\section{Glass transition of a mixed resist film}

\subsection{Notation and statement of the result}

A resist film of mass $m$ is treated as one homogeneous phase of $n$ non-reacting components at fixed pressure and composition. Component $i$ has mass $m_i$ and mass fraction $w_i=m_i/m>0$, so that $\sum_i w_i=1$. In the pure state it forms a glass at the absolute temperature $T_{gi}$. Its heat capacity per unit mass at constant pressure is $c_i^{\mathrm L}$ in the liquid and $c_i^{\mathrm G}$ in the glass, and the step $\Delta c_i=c_i^{\mathrm L}-c_i^{\mathrm G}$ is taken to be positive and independent of temperature. The mass-weighted step and the share of each component in it are
\begin{equation}
C=\sum_i w_i\,\Delta c_i,\qquad p_i=\frac{w_i\,\Delta c_i}{C},\qquad \sum_i p_i=1 .
\label{eq:weights}
\end{equation}
The result to be derived is the Couchman--Karasz equation for the glass transition temperature $T_g$ of the film,
\begin{equation}
\ln T_g=\frac{\sum_i w_i\,\Delta c_i\ln T_{gi}}{\sum_i w_i\,\Delta c_i}=\sum_i p_i\ln T_{gi}.
\label{eq:ck}
\end{equation}
Because the $p_i$ sum to one, a change of the temperature unit adds the same constant to both sides, and the logarithms may be read with temperatures in kelvin. The first derivation integrates heat capacities and intersects two entropy branches. The second counts molecular packings and finds the temperature at which their number falls to a threshold.

\subsection{First derivation: continuity of the entropy}

\paragraph{Pure components.}
The liquid and the glass of each component are each assigned an entropy per unit mass that obeys $\mathrm ds=c\,\mathrm dT/T$ at constant pressure. The entropy of the glass includes the part frozen in at the transition. The transition has no latent heat, and the two branches meet at $T_{gi}$ in a common value $s_i^0$. Both branches are continued over the interval from the lowest to the highest $T_{gi}$. Integration from the meeting point gives
\begin{equation}
s_i^{X}(T)=s_i^0+\int_{T_{gi}}^{T}\frac{c_i^{X}(T')}{T'}\,\mathrm dT',\qquad X=\mathrm L,\mathrm G .
\label{eq:branch}
\end{equation}
In the difference of the two branches $s_i^0$ cancels, and so does any temperature dependence that the two heat capacities share:
\begin{equation}
\Delta s_i(T)=s_i^{\mathrm L}-s_i^{\mathrm G}=\int_{T_{gi}}^{T}\frac{\Delta c_i}{T'}\,\mathrm dT'=\Delta c_i\ln\frac{T}{T_{gi}} .
\label{eq:dsi}
\end{equation}
This difference is positive above $T_{gi}$ and negative on the continuation below it.

\paragraph{The mixture.}
On each branch the entropy of the film is the mass-weighted sum of the entropies of the pure components, on the same branch and at the same temperature, plus a remainder that defines the entropy of mixing:
\begin{equation}
s^{X}(T)=\sum_i w_i\,s_i^{X}(T)+s_{\mathrm{mix}}^{X}.
\label{eq:smix}
\end{equation}
Subtracting the glass from the liquid and inserting Eq.~\eqref{eq:dsi} yields
\begin{equation}
\Delta s(T)=\sum_i w_i\,\Delta c_i\ln\frac{T}{T_{gi}}+\delta,\qquad
\delta=s_{\mathrm{mix}}^{\mathrm L}-s_{\mathrm{mix}}^{\mathrm G}.
\label{eq:ds}
\end{equation}
The premise on mixing is $\delta=0$: the glass retains the entropy of mixing of the liquid. An ideal mixture with mole fractions $x_i$ and molar masses $M_i$ has
\begin{equation}
s_{\mathrm{mix}}=-R\sum_i\frac{w_i}{M_i}\ln x_i ,
\end{equation}
where $R$ is the gas constant, and it meets the premise when this expression is assigned to both branches. Ideality of the liquid by itself leaves $s_{\mathrm{mix}}^{\mathrm G}$, and hence $\delta$, undetermined. Conversely, a non-ideal entropy of mixing drops out of Eq.~\eqref{eq:ds} if it is the same on both branches.

\paragraph{The transition.}
The film is taken to have a single transition, at which its entropy is continuous like that of each pure component. With $\delta=0$ the condition $\Delta s(T_g)=0$ reads
\begin{equation}
\sum_i w_i\,\Delta c_i\,\bigl(\ln T_g-\ln T_{gi}\bigr)=0 .
\label{eq:balance}
\end{equation}
The coefficient of $\ln T_g$ is $C$, and division by $C$ gives Eq.~\eqref{eq:ck}. Substituting that solution back into Eq.~\eqref{eq:ds} gives
\begin{equation}
\Delta s(T)=C\ln\frac{T}{T_g},\qquad T\,\frac{\mathrm d\Delta s}{\mathrm dT}=C .
\label{eq:dsfilm}
\end{equation}
Thus $\Delta s$ increases strictly with temperature, its zero is unique, and the heat-capacity step of the film is $C$. As a weighted geometric mean, $T_g$ lies between the lowest and the highest $T_{gi}$, inside the interval over which the branches were continued. Equation~\eqref{eq:dsfilm} has the form of Eq.~\eqref{eq:dsi}, so any group of components can be replaced by one component that carries the step and the transition temperature of that group.

For two components, with $\lambda=\ln(T_{g1}/T_{g2})$ and $w_1=1-w_2$, Eq.~\eqref{eq:weights} gives $\mathrm dp_2/\mathrm dw_2=\Delta c_1\Delta c_2/C^2$, and therefore
\begin{equation}
T_g=T_{g1}\,e^{-p_2\lambda},\qquad
\frac{\mathrm dT_g}{\mathrm dw_2}=-\lambda\,T_g\,\frac{\Delta c_1\,\Delta c_2}{C^2}.
\label{eq:binary}
\end{equation}
An additive with $T_{g2}<T_{g1}$ lowers the transition monotonically over the whole range of composition.

\subsection{Second derivation: counting of packings}

\paragraph{The count for one component.}
A packing is a mechanically stable arrangement of the molecules. Its configurational energy $E$ includes the pressure--volume term and is measured from the lowest packing. The vibrations are taken to have the same spectrum in every packing, so that they contribute equally to the heat capacities of liquid and glass and factor out of the count. The liquid moves among packings, whereas the glass stays in one. The heat-capacity step of a sample is then $\mathrm dE/\mathrm dT$ of its liquid.

Let $N(E)$ be the number of packings with energy up to $E$, treated as a continuous function. With $k_B$ the Boltzmann constant, the temperature is defined by
\begin{equation}
\frac{1}{k_BT}=\frac{\mathrm d\ln N}{\mathrm dE}.
\label{eq:temp}
\end{equation}
For a mass $m_i$ of pure component $i$ the count is taken to be a power law,
\begin{equation}
N_i(E)=\frac{(E/\epsilon_i)^{a_i}}{\Gamma(a_i+1)},\qquad
g_i(E)=\frac{\mathrm dN_i}{\mathrm dE}=\frac{E^{a_i-1}}{\epsilon_i^{a_i}\,\Gamma(a_i)},
\label{eq:count}
\end{equation}
where $\epsilon_i$ is an energy scale and $\Gamma$ is the gamma function. Equation~\eqref{eq:temp} gives $E=a_ik_BT$. The step is therefore independent of temperature, and its value fixes the exponent:
\begin{equation}
a_i=\frac{m_i\,\Delta c_i}{k_B},\qquad A=\sum_i a_i=\frac{mC}{k_B},\qquad \frac{a_i}{A}=p_i .
\label{eq:exponents}
\end{equation}

\paragraph{The count for the mixture.}
A packing of the mixture is specified by one packing of each component together with one of $W$ placements of the components among each other. The number $W$ is independent of energy. The energies of the components add, and a constant energy of mixing is absorbed in the zero of $E$. For two components, the first may take any energy $E_1$ up to $E$ and the second any energy up to $E-E_1$. With the substitution $E_1=tE$,
\begin{equation}
\begin{aligned}
N(E)&=W\int_0^E g_1(E_1)\,N_2(E-E_1)\,\mathrm dE_1\\
&=\frac{W\,E^{a_1+a_2}}{\epsilon_1^{a_1}\epsilon_2^{a_2}\,\Gamma(a_1)\,\Gamma(a_2+1)}\int_0^1 t^{a_1-1}(1-t)^{a_2}\,\mathrm dt .
\end{aligned}
\label{eq:conv}
\end{equation}
The last integral is Euler's beta integral, equal to $\Gamma(a_1)\Gamma(a_2+1)/\Gamma(a_1+a_2+1)$. The convolution of two counts of the form \eqref{eq:count} is thus a count of the same form, with the exponents added. Adding the remaining components one at a time gives, by induction,
\begin{equation}
N(E)=\frac{W\,E^{A}}{\Gamma(A+1)\,\prod_i\epsilon_i^{a_i}},\qquad E=Ak_BT ,
\label{eq:total}
\end{equation}
where the second relation follows from Eq.~\eqref{eq:temp}.

If all packings of a given total energy are equally probable, the fraction $t=E_i/E$ held by component $i$ has a probability density proportional to $t^{a_i-1}(1-t)^{A-a_i-1}$. This beta distribution has mean $p_i$ and variance $p_i(1-p_i)/(A+1)$. The weight $p_i$ is therefore the mean share of the configurational energy held by component $i$, and the fluctuations of that share vanish as the sample grows.

\paragraph{Arrest.}
A cooling liquid is taken to become a glass when its count falls to a threshold. For a pure component the threshold is fixed by the requirement that arrest occur at $T_{gi}$:
\begin{equation}
N_i^*=N_i(a_ik_BT_{gi})=\frac{(a_ik_BT_{gi}/\epsilon_i)^{a_i}}{\Gamma(a_i+1)} .
\label{eq:purethr}
\end{equation}
For the mixture the premise is that the logarithm of the threshold, taken per placement, is additive over the components:
\begin{equation}
N^*=W\prod_i N_i^* .
\label{eq:thr}
\end{equation}
The arrest temperature $T^*$ of the mixture solves $N(Ak_BT^*)=N^*$. On inserting Eqs.~\eqref{eq:total} and \eqref{eq:purethr}, the factor $W$ and all $\epsilon_i$ cancel, and $k_B$ cancels because the $a_i$ sum to $A$. What remains is
\begin{equation}
\frac{(AT^*)^{A}}{\Gamma(A+1)}=\prod_i\frac{(a_iT_{gi})^{a_i}}{\Gamma(a_i+1)} .
\label{eq:arrest}
\end{equation}
Define $r(a)=\ln\Gamma(a+1)-a\ln a+a$. The logarithm of the left side is $A\ln T^*+A-r(A)$, and that of the right side is $\sum_i a_i\ln T_{gi}+A-\sum_i r(a_i)$. Equating the two and dividing by $A$ gives
\begin{equation}
\ln T^*=\sum_i p_i\ln T_{gi}+\eta,\qquad \eta=\frac{r(A)-\sum_i r(a_i)}{A}.
\label{eq:finite}
\end{equation}

\paragraph{Large samples.}
Stirling's formula states that, for $a>0$, $r(a)=\tfrac12\ln(2\pi a)+\theta/(12a)$ with $0<\theta<1$. At fixed composition $a_i=p_iA$, so that
\begin{equation}
\eta=-\frac{1}{2A}\ln\Bigl[(2\pi A)^{n-1}\prod_i p_i\Bigr]+O(A^{-2}).
\label{eq:eta}
\end{equation}
Since $A$ is proportional to the mass, $\eta$ tends to zero as $m\to\infty$. The arrest temperature then tends to the $T_g$ of Eq.~\eqref{eq:ck}, which completes the second derivation.

\subsection{Reduction to the Fox equation}

The Fox temperature $T_F$ and the arithmetic mean $T_{\mathrm{ar}}$ with the weights $p_i$ are defined by
\begin{equation}
\frac{1}{T_F}=\sum_i\frac{w_i}{T_{gi}},\qquad T_{\mathrm{ar}}=\sum_i p_i\,T_{gi}.
\label{eq:fox}
\end{equation}
The reduction of Eq.~\eqref{eq:ck} to $T_g\simeq T_F$ takes two steps, each with its own condition.

First, let the product $\Delta c_iT_{gi}$ have the same value for all components. Then $p_i$ is proportional to $w_i/T_{gi}$, and normalisation gives $p_i=w_iT_F/T_{gi}$. It follows that $T_{\mathrm{ar}}=T_F\sum_i w_i=T_F$, whatever the spread of the $T_{gi}$.

Second, the geometric mean $T_g$ is compared with $T_{\mathrm{ar}}$ for arbitrary weights. Put $u_i=\ln(T_{gi}/T_g)$, let $L$ be the logarithm of the ratio of the highest to the lowest $T_{gi}$, and define
\begin{equation}
\varphi(\tau)=\ln\sum_i p_i\,e^{\tau u_i}.
\end{equation}
Then $\varphi(0)=0$ and $\varphi(1)=\ln(T_{\mathrm{ar}}/T_g)$, while Eq.~\eqref{eq:ck} gives $\varphi'(0)=\sum_i p_iu_i=0$. The second derivative $\varphi''(\tau)$ is the variance of the $u_i$ under weights proportional to $p_ie^{\tau u_i}$. Every $u_i$ lies within $L/2$ of the midpoint of their range, so this variance is at most $L^2/4$. Taylor's theorem in the form $\varphi(1)=\int_0^1(1-\tau)\,\varphi''(\tau)\,\mathrm d\tau$ now gives
\begin{equation}
0\le\ln\frac{T_{\mathrm{ar}}}{T_g}\le\frac{L^2}{8},
\label{eq:bound}
\end{equation}
and the left inequality is strict unless all $T_{gi}$ coincide. For two components the leading term of $\varphi(1)$ is $\tfrac12p_1p_2\lambda^2$. With equal products $\Delta c_iT_{gi}$, the Fox temperature is therefore an upper bound on $T_g$ and agrees with it through first order in $L$.

Closeness of the $T_{gi}$ by itself does not give this first-order agreement. For two components $T_F=T_{g1}/(w_1+w_2e^{\lambda})$, and expansion at fixed weights gives
\begin{equation}
\ln\frac{T_F}{T_g}=(p_2-w_2)\,\lambda-\tfrac12w_1w_2\,\lambda^2+O(\lambda^3).
\label{eq:foxgap}
\end{equation}
The term linear in $\lambda$ survives for a fixed ratio $\Delta c_2/\Delta c_1\ne1$. Equal products make $p_2-w_2=w_1w_2\lambda+O(\lambda^2)$, and the right side becomes $\tfrac12w_1w_2\lambda^2+O(\lambda^3)$.

\subsection{A model novolac film with diazonaphthoquinone ester}

Consider an unexposed, solvent-free film of novolac (component 1) with 20~wt\% diazonaphthoquinone ester (component 2). The model takes the assumed values $T_{g1}={}$380~K, $T_{g2}={}$330~K, $\Delta c_1={}$0.30~J/(g\,K) and $\Delta c_2={}$0.45~J/(g\,K). All numbers below are results of this model and are not measured properties of the two materials.

Equation~\eqref{eq:weights} gives $C={}$0.330~J/(g\,K) and $p_2={}$0.273. The weight of the ester exceeds its mass fraction because its assumed step is the larger one. With $\lambda={}$0.141, Eq.~\eqref{eq:binary} gives $T_g={}$365.7~K, which is 14.3~K below the value for the resin. At this composition $T_g$ falls by 0.64~K per additional percentage point of ester. In the balance \eqref{eq:balance} the ester contributes 9.23~J/(kg\,K), and the resin contributes the same amount with the opposite sign.

For the counting route, take a cube of assumed edge 10~nm and assumed density 1.2~g/cm$^3$. It has $A={}$28682, and Eqs.~\eqref{eq:finite} and \eqref{eq:eta} place its arrest temperature 0.067~K below the large-sample limit.

The table compares the three means for the assumed steps and for a second case in which $\Delta c_2$ is reset to $\Delta c_1T_{g1}/T_{g2}$, so that the products are equal.
\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\Delta c_2$ [J/(g\,K)] & $p_2$ & $T_g$ [K] & $T_{\mathrm{ar}}$ [K] & $T_F$ [K]\\
\hline
Assumed steps & 0.450 & 0.273 & 365.66 & 366.36 & 368.82\\
Equal products & 0.345 & 0.224 & 368.20 & 368.82 & 368.82\\
\hline
\end{tabular}
\end{center}
With equal products $T_F$ exceeds $T_g$ by 0.62~K, within the limit $T_F(1-e^{-L^2/8})={}$0.92~K set by Eq.~\eqref{eq:bound}. With the assumed steps the excess is 3.2~K, and the larger part of it, $T_F-T_{\mathrm{ar}}$, comes from the inequality of the products.

The Fox temperature is compared with $T_g$ as a function of ester content in the figure, for both sets of steps in the table and with $T_{g1}={}$380~K and $T_{g2}={}$330~K held fixed. With equal products the excess $T_F-T_g$ stays below the limit $T_F(1-e^{-L^2/8})$ and nearly reaches it at about equal mass fractions. With the assumed steps the excess is several times larger, and $T_F-T_{\mathrm{ar}}$ makes up most of it at every composition.

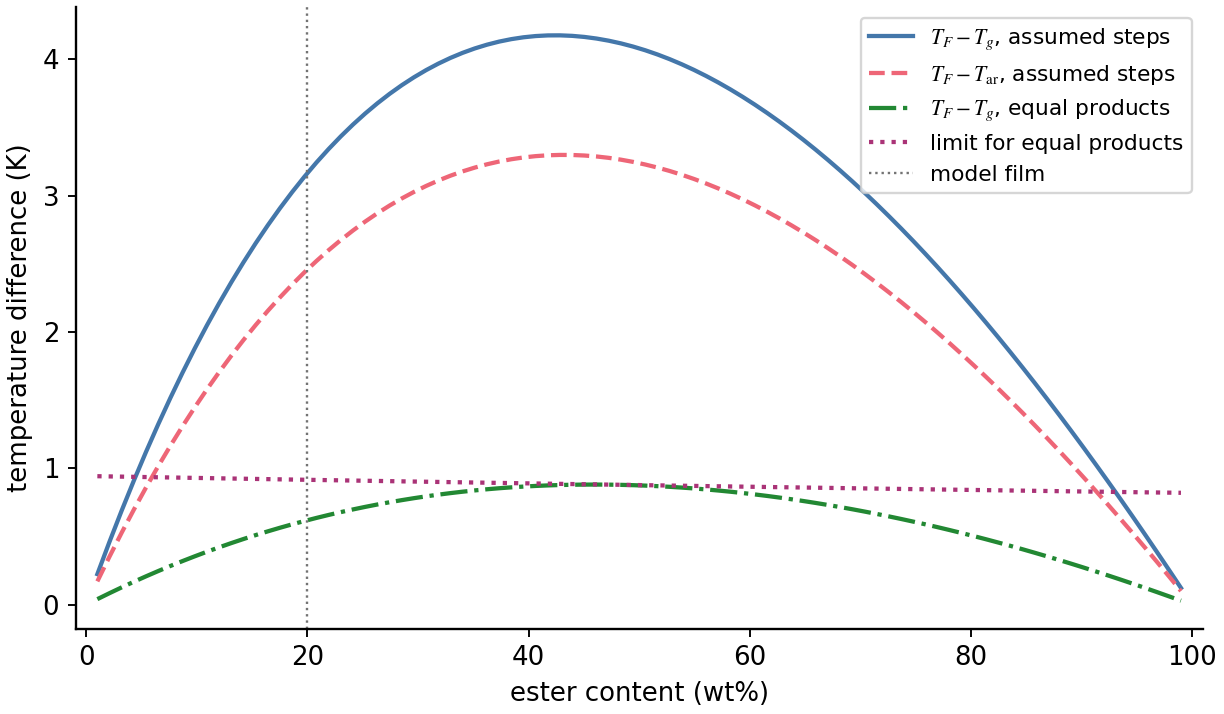

\subsection{What each route assumes}

Both routes take the film as homogeneous, its composition as fixed, and the $T_{gi}$ and $\Delta c_i$ as inputs. Neither contains a cooling rate or an interface term.

\paragraph{The entropy route.}
This route uses no molecular model and rests on four premises.
\begin{enumerate}
\item[(A1)] Liquid and glass each have an entropy obeying Eq.~\eqref{eq:branch} over the whole interval spanned by the $T_{gi}$. In the model film this includes the liquid resin below $T_{g1}$ and the glassy ester above $T_{g2}$.
\item[(A2)] The entropy is continuous at the transition of each pure component and at the single transition of the film.
\item[(A3)] The entropy of mixing is the same in liquid and glass.
\item[(A4)] The steps $\Delta c_i$ are independent of temperature.
\end{enumerate}
If (A3) is replaced by a constant $\delta\ne0$, the zero of Eq.~\eqref{eq:ds} moves to
\begin{equation}
T_g^{(\delta)}=T_g\,e^{-\delta/C},
\label{eq:shift}
\end{equation}
where $T_g$ still denotes the value from Eq.~\eqref{eq:ck}. A liquid with more entropy of mixing than its glass thus has a lower transition. An assumed $\delta={}$0.005~J/(g\,K) lowers the transition of the model film by 5.5~K, more than either difference between $T_F$ and $T_g$ in the table.

If (A4) is replaced by steps $\Delta c_iT_{gi}/T$, which keep their values at $T_{gi}$, the integral in Eq.~\eqref{eq:dsi} becomes $\Delta c_i(1-T_{gi}/T)$. With $\delta=0$ the sum over components is
\begin{equation}
\Delta s(T)=C\Bigl(1-\frac{T_{\mathrm{ar}}}{T}\Bigr),
\end{equation}
and the transition lies at $T_{\mathrm{ar}}$. Equation~\eqref{eq:bound} therefore also bounds the effect of this change of premise, which is 0.71~K for the model film. For such steps and equal products, the Fox equation follows without any condition on the spread of the $T_{gi}$.

\paragraph{The counting route.}
This route assigns no entropy to the glass and continues no glass branch above its transition. Its premises are the following.
\begin{enumerate}
\item[(B1)] The vibrations are the same in every packing, so that the step is configurational.
\item[(B2)] Each count is the continuous power law \eqref{eq:count} at all energies in the convolution, with temperature defined by Eq.~\eqref{eq:temp}.
\item[(B3)] The components choose their packings independently, their energies add, and $W$ is independent of energy.
\item[(B4)] Arrest occurs at a threshold count that combines according to Eq.~\eqref{eq:thr}.
\item[(B5)] The sample is large enough for $\eta$ to be dropped at the accuracy required.
\end{enumerate}
Premise (B2) yields the constant steps of (A4) and extends them down to zero configurational energy. If the threshold in (B4) is multiplied by $e^{-m\delta/k_B}$, the right side of Eq.~\eqref{eq:finite} gains the term $-m\delta/(k_BA)=-\delta/C$, which reproduces Eq.~\eqref{eq:shift}. Omitting $W$ from the threshold corresponds to $m\delta=k_B\ln W$, that is, to crediting the entropy of placement to the liquid and withholding it from the glass.

\paragraph{Relation between the premises.}
Equation~\eqref{eq:total} gives $N/N^*=(T/T^*)^A$, and hence
\begin{equation}
\frac{k_B}{m}\ln\frac{N}{N^*}=C\ln\frac{T}{T^*}\;\longrightarrow\;\Delta s(T)\qquad(m\to\infty),
\end{equation}
with $\Delta s$ from Eq.~\eqref{eq:dsfilm}. For large samples the threshold rule (B4) thus imposes the same condition as (A2) and (A3) together. The two routes reach this condition by different methods, and in both it remains a premise.

Both routes also fix the same difference in energy. In the first, let the enthalpy of each pure component be continuous at $T_{gi}$. The enthalpy of the liquid film per unit mass then exceeds that of the glass by $C(T-T_{\mathrm{ar}})+\Delta h_{\mathrm{mix}}$, where $\Delta h_{\mathrm{mix}}$ is the enthalpy of mixing of the liquid minus that of the glass. Continuity of the enthalpy of the film at $T_g$ requires
\begin{equation}
\Delta h_{\mathrm{mix}}=C\,(T_{\mathrm{ar}}-T_g)\ge0 ,
\end{equation}
which is 0.23~J/g for the model film. In the second route the separately arrested components hold the configurational energy $\sum_i a_ik_BT_{gi}=mCT_{\mathrm{ar}}$, and the arrested mixture holds $mCT_g$ in the large-sample limit. The difference per unit mass is again $C(T_{\mathrm{ar}}-T_g)$. Unless all $T_{gi}$ coincide, a glass that retains the entropy of mixing of its liquid therefore has a lower enthalpy of mixing than that liquid.